# Electron equilibrium in a resist of graded density

**Conventions.** Electrons are sorted into energy groups $g=1,\dots,G$, from high to low energy. $\Phi_g(\mathbf r,\boldsymbol\Omega)$ is the fluence per solid angle in group $g$, accumulated over the whole exposure. With mass density $\rho(\mathbf r)$, the transport equation is

$$\boldsymbol\Omega\cdot\nabla\Phi_g+\rho\,\sigma_g\Phi_g=\rho\Big[\sum_{g'\le g}\nu_{gg'}\sigma_{g'}P_{gg'}\Phi_{g'}+S_g(\boldsymbol\Omega)\Big],\qquad (P_{gg'}f)(\boldsymbol\Omega)=\int p_{gg'}(\boldsymbol\Omega\cdot\boldsymbol\Omega')f(\boldsymbol\Omega')\,d\Omega' .$$

Here $\sigma_g$ is the cross-section per mass, $\nu_{gg'}$ the mean number of electrons emerging in group $g$ from a collision in group $g'$ (secondaries included), and $S_g$ the number of electrons generated per mass and solid angle. The angular distribution satisfies $p_{gg'}\ge0$ and $\int p_{gg'}\,d\Omega=1$.

**Premises.**

1. $\sigma_g>0$, $\nu_{gg'}$, $p_{gg'}$ and the bounded source $S_g\ge0$ do not depend on position or density.
2. The resist is unbounded, and $\rho$ is piecewise continuous with $0<\rho_{\min}\le\rho\le\rho_{\max}$.
3. No electron gains energy in a collision, and $\nu_{gg}<1$.
4. No electric or magnetic field acts, and density steps carry no potential barrier, so $\Phi_g$ is continuous along each ray.
5. The fluence is bounded.

## Problem 1: One ray without scattering

Take one group and set $\nu_{11}=0$. Find $\Phi$ for any permitted density. Then find how much of it comes from beyond a density step at distance $d$ upstream, when the density is $\rho_1$ on the near side and $\rho_2$ on the far side.

**Solution.** Go back along the ray by a distance $\ell$ and define

$$\tau(\ell)=\sigma\int_0^\ell\rho(\mathbf r-\ell'\boldsymbol\Omega)\,d\ell' .$$

The transport equation gives

$$\frac{d}{d\ell}\Big[\Phi(\mathbf r-\ell\boldsymbol\Omega)e^{-\tau}\Big]=-\big(\boldsymbol\Omega\cdot\nabla\Phi+\rho\sigma\Phi\big)e^{-\tau}=-\rho S e^{-\tau}.$$

Integrate from $0$ to $L$ and use $\rho\,d\ell=d\tau/\sigma$:

$$\Phi(\mathbf r)=\Phi(\mathbf r-L\boldsymbol\Omega)e^{-\tau(L)}+\frac S\sigma\big(1-e^{-\tau(L)}\big).$$

Since $\tau(L)\ge\sigma\rho_{\min}L$, the limit $L\to\infty$ leaves

$$\boxed{\Phi=S/\sigma}$$

at every point. For the step, the far side contributes

$$\int_d^\infty \rho_2S\,e^{-\sigma\rho_1d-\sigma\rho_2(\ell-d)}\,d\ell=\frac S\sigma e^{-\sigma\rho_1d}.$$

The density $\rho_2$ has cancelled: a denser far side generates more electrons per volume and attenuates them more strongly in the same proportion.

## Problem 2: A uniform solution with scattering

Show that the full set of transport equations has a bounded solution $\Phi_g=F_g(\boldsymbol\Omega)$ that is independent of position and of the density profile.

**Solution.** For a position-independent trial solution the gradient vanishes. The factor $\rho$ then cancels from both sides, leaving

$$F_g=\nu_{gg}P_{gg}F_g+B_g,\qquad B_g=\frac1{\sigma_g}\Big[S_g+\sum_{g'<g}\nu_{gg'}\sigma_{g'}P_{gg'}F_{g'}\Big].$$

Because $p_{gg'}$ depends on the angle between the two directions, its integral over $\boldsymbol\Omega'$ is also 1. Hence $\sup|P_{gg'}f|\le\sup|f|$.

Start with $g=1$, where $B_1=S_1/\sigma_1$ is known. Since $\nu_{11}<1$, the series

$$F_1=\sum_{n=0}^\infty(\nu_{11}P_{11})^nB_1$$

converges and is bounded by $\sup B_1/(1-\nu_{11})$. Now $B_2$ is known and bounded, and the same construction gives $F_2$, then each lower group in turn. All terms are nonnegative, so $F_g\ge0$.

The equations for $F_g$ contain no density. Multiplying them by $\rho(\mathbf r)\sigma_g$ restores the transport equation for any permitted profile.

## Problem 3: No other bounded solution

Show that the solution of Problem 2 is the actual fluence, and that it equals the fluence in a homogeneous resist.

**Solution.** Let $\psi_g$ be the difference of two bounded solutions. The source cancels. For the highest group, the integration of Problem 1 with $\tau$ built from $\sigma_1$ gives, as $L\to\infty$,

$$\psi_1(\mathbf r,\boldsymbol\Omega)=\int_0^\infty e^{-\tau}\,\nu_{11}(P_{11}\psi_1)\,d\tau,$$

where $P_{11}\psi_1$ is taken at the upstream point belonging to $\tau$. With $M=\sup|\psi_1|$ it follows that

$$M\le\nu_{11}M .$$

Since $\nu_{11}<1$, $M=0$. The highest group therefore adds nothing to the difference equation of the second group, and the same bound gives $\psi_2=0$. Repeating this through all groups proves uniqueness.

A constant density is one of the permitted profiles. Its fluence is therefore also $F_g$. This proves the Fano theorem under the stated premises:

$$\boxed{\Phi_g(\mathbf r,\boldsymbol\Omega)=F_g(\boldsymbol\Omega)=\Phi_g^{\text{homogeneous}}(\boldsymbol\Omega)}$$

## Problem 4: Dose per mass

Assign each group a representative kinetic energy $E_g$. A collision in group $g'$ deposits on average

$$\varepsilon_{g'}=E_{g'}-\sum_{g\ge g'}\nu_{gg'}E_g,$$

so an electron that drops below the lowest group deposits its remaining energy at that point. Find the dose per mass deposited by electrons, and evaluate it for the following three-group model, in which all entries are assumed.

| Quantity | Group 1 | Group 2 | Group 3 |
|---|---|---|---|
| $E_g$ (eV) | 80 | 40 | 15 |
| $\sigma_g$ (cm²/g) | 10⁷ | 8 × 10⁶ | 5 × 10⁶ |
| generated electrons $s_g$ (1/g) | 2 × 10¹⁹ | 5 × 10¹⁸ | 2 × 10¹⁸ |
| mean number emerging in group 1 per collision | 0.5 | 0 | 0 |
| mean number emerging in group 2 per collision | 0.4 | 0.6 | 0 |
| mean number emerging in group 3 per collision | 0.8 | 0.7 | 0.7 |

**Solution.** Define $\phi_g=\int F_g\,d\Omega$ and $s_g=\int S_g\,d\Omega$. Integrating the equation for $F_g$ over direction gives

$$\sigma_g\phi_g=\sum_{g'\le g}\nu_{gg'}\sigma_{g'}\phi_{g'}+s_g .$$

The dose per mass is

$$D=\sum_{g'}\varepsilon_{g'}\sigma_{g'}\phi_{g'}
=\sum_gE_g\sigma_g\phi_g-\sum_gE_g\sum_{g'\le g}\nu_{gg'}\sigma_{g'}\phi_{g'} .$$

By the balance equation, the inner sum is $\sigma_g\phi_g-s_g$. Therefore

$$\boxed{D=\sum_gE_gs_g\equiv w}$$

where $w$ is the kinetic energy generated per mass. Each mass element receives as much energy from electrons as is generated in it as electron kinetic energy.

In the model, solving the balance from the highest group downward gives fluences of 4.00 × 10¹², 6.56 × 10¹² and 4.72 × 10¹³ electrons per cm². The mean deposits per collision are 12 eV, 5.50 eV and 4.50 eV. Summing deposits over collisions gives $D=$ 293 J/g; summing generated energy gives $w=$ 293 J/g.

## Problem 5: Partly densified hydrogen silsesquioxane

Pre-exposure has densified the half-space $x>0$ of a hydrogen silsesquioxane resist. Model the resist as unbounded, with assumed densities $\rho_1=$ 1.4 g/cm³ for $x<0$ and $\rho_2=$ 1.8 g/cm³ for $x>0$. Assume that densification leaves the proportions of H, Si and O and all cross-sections per mass unchanged, and that the EUV photon fluence and spectrum are uniform. Use the three-group model of Problem 4.

(a) Find the dose per mass and per volume on both sides.

(b) A blur rule spreads the generated energy with a fixed length $\lambda$:

$$D_\lambda(x)=\frac1{\rho(x)}\int_{-\infty}^{\infty}\frac{e^{-|x-x'|/\lambda}}{2\lambda}\,\rho(x')\,w\,dx' .$$

Find its error at the step and at a distance $d=$ 2 nm from it, for an assumed $\lambda=$ 3 nm.

(c) Change the rule so that it obeys the theorem at this step.

**Solution.** (a) Uniform photon fluence, spectrum and absorption per mass make the electron generation per mass uniform. With the other premises, Problem 3 gives the same electron fluence on both sides and at the step itself. Problem 4 then gives

$$D(x)=w$$

everywhere, which is 293 J/g in this model. The electron-blur error, defined as $D(x)-w$, is zero.

The energy per volume is $\rho w$. It is 410 J/cm³ in the less dense part and 528 J/cm³ in the densified part. This step comes from the density, while the dose per mass has none.

(b) At $x=-d$, the part of the kernel lying beyond the step has weight $\tfrac12e^{-d/\lambda}$. There the density is $\rho_2$ instead of $\rho_1$, so

$$\frac{D_\lambda(-d)}w-1=\frac{\rho_2-\rho_1}{2\rho_1}e^{-d/\lambda}.$$

Exchanging the densities gives, on the densified side,

$$\frac{D_\lambda(d)}w-1=-\frac{\rho_2-\rho_1}{2\rho_2}e^{-d/\lambda}.$$

| Position | Error for $x<0$ (%) | Error for $x>0$ (%) |
|---|---|---|
| limit at the step | 14.3 | −11.1 |
| distance $d$ from the step | 7.33 | −5.70 |

The transport solution has zero error at each of these positions. The tabulated errors therefore come from the fixed-length rule: it lets the source grow with density but leaves the electron range unchanged.

The fixed-length rule gives too much dose per mass on the less dense side and too little on the densified side, and both errors fade with distance from the step. The curves show $D_\lambda/w-1$ against $d$ for $\lambda=$ 3 nm and densities of 1.4 and 1.8 g/cm³, with the transport solution as the line at zero.

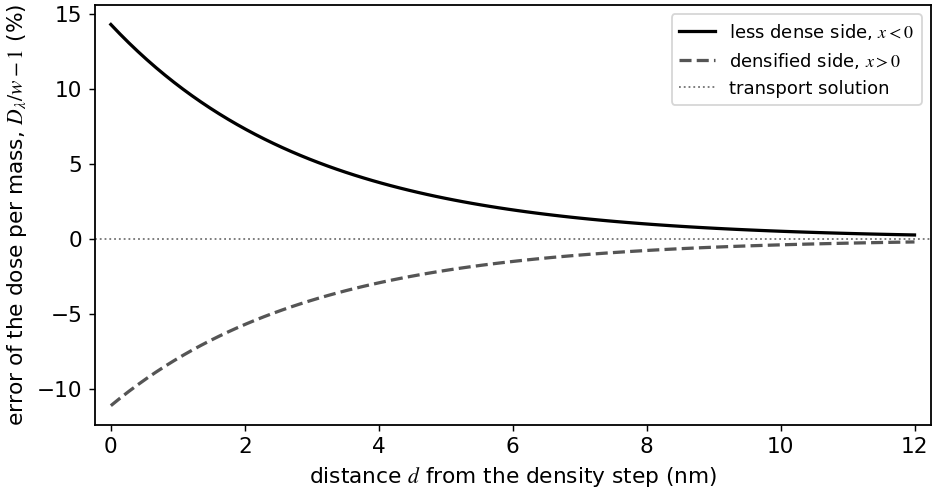

(c) Measure separation by mass per area, $m(x)=\int_0^x\rho(x'')\,dx''$, and use a constant mass range $\Lambda$:

$$D_\Lambda(x)=\int_{-\infty}^{\infty}\frac{e^{-|m(x)-m(x')|/\Lambda}}{2\Lambda}\,\rho(x')\,w\,dx' .$$

Since $\rho(x')\,dx'=dm'$ and $m'$ runs from $-\infty$ to $\infty$,

$$D_\Lambda(x)=w\int_{-\infty}^{\infty}\frac{e^{-|m-m'|/\Lambda}}{2\Lambda}\,dm'=w .$$

The local blur length is now $\Lambda/\rho$. If $\Lambda=\rho_1\lambda$ is chosen to keep 3 nm in the less dense part, the length in the densified part is 2.33 nm. With this scaling, the rule reproduces the uniform dose per mass across the density step.